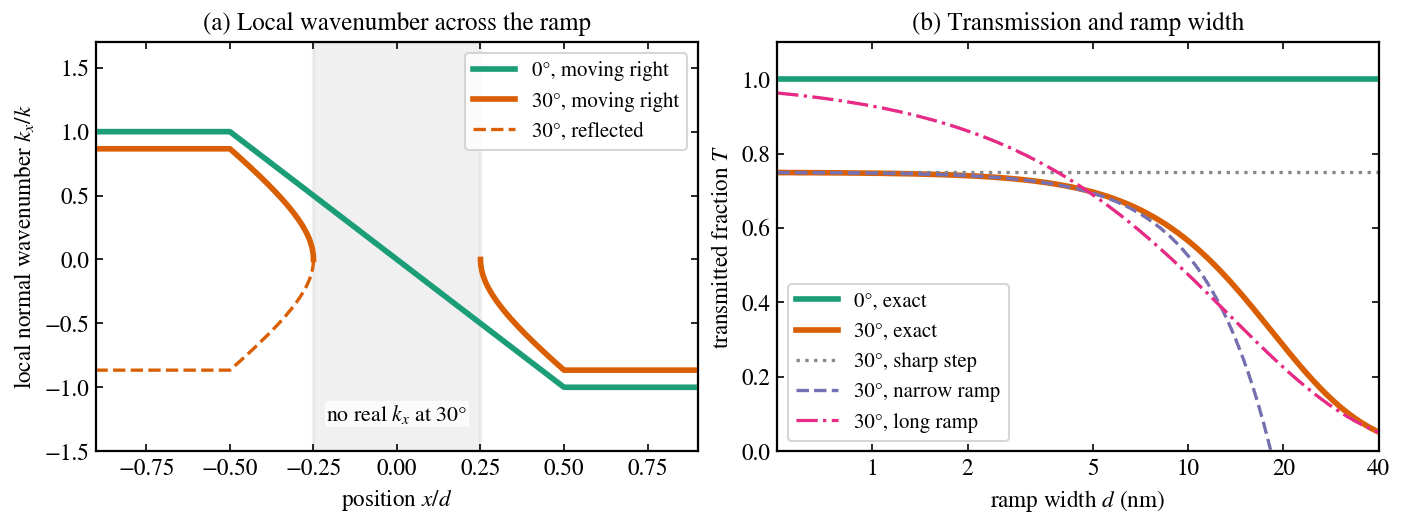

**Absence of reflection at normal incidence.** On the surface of a topological insulator, an electron can cross from an n-type to a p-type region without any reflection. The example is a ballistic model of a single, ideal Dirac cone. The potential rises linearly over a width $d$, the Fermi energy lies midway between the two Dirac points, and the Fermi wavenumber on both sides is $k = 0.19\ \text{nm}^{-1}$.

In panel (a), both solid curves reach $k_x = 0$, but only the orange one turns back there, joining its dashed, reflected branch. The teal line runs straight through zero and changes sign, yet the electron keeps moving right. On a Dirac cone the velocity is set by the spin, and at normal incidence right- and left-movers have opposite spins. An electrostatic potential changes the phase of the wave but cannot flip the spin, so the reflected state is never reached. This holds for any ramp width, as the teal line in panel (b) shows. Out-of-plane magnetization would mix the two spins and remove the protection.

**Why oblique electrons are reflected.** At oblique incidence the wavenumber along the junction, $k_y$, is conserved. The total local wavenumber, whose size the teal line gives for every angle, shrinks towards the middle of the ramp. Once it falls below $k_y$, no real $k_x$ remains. The height $s$ of the teal line at the left edge of the grey band is therefore $k_y/k$, the sine of the angle of incidence.

The electron must tunnel through this band. For a long ramp, the decay accumulated across it gives

$$T \approx e^{-\pi k d s^2/2}.$$

With $s$ read from panel (a) and $d = 40$ nm, the exponent is close to $-3$, so about one electron in twenty passes. This is where the orange and magenta curves nearly meet, at the right edge of panel (b).

**Why a sharp step still reflects.** As $d$ shrinks, the forbidden band becomes too thin to matter, and the magenta tunnelling estimate rises towards 1. The exact orange curve instead levels off at the dotted line. The remaining loss comes from spin. At a sharp step the transmitted electron is refracted to the other side of the normal, so its spin direction differs from the incident one by twice the angle of incidence, $2\theta$. The reflected and transmitted spin states are orthogonal, and the incident spin divides between them. The transmitted share is the squared overlap, $\cos^2\theta$.

Both causes of reflection disappear at $\theta = 0$: the forbidden band closes and the spins coincide. A wide ramp thus acts as a collimator, passing electrons near the normal and suppressing oblique ones. Gate-defined junctions are often tens of nanometres wide, towards the right of panel (b), although disorder scattering within the ramp can blur this selection.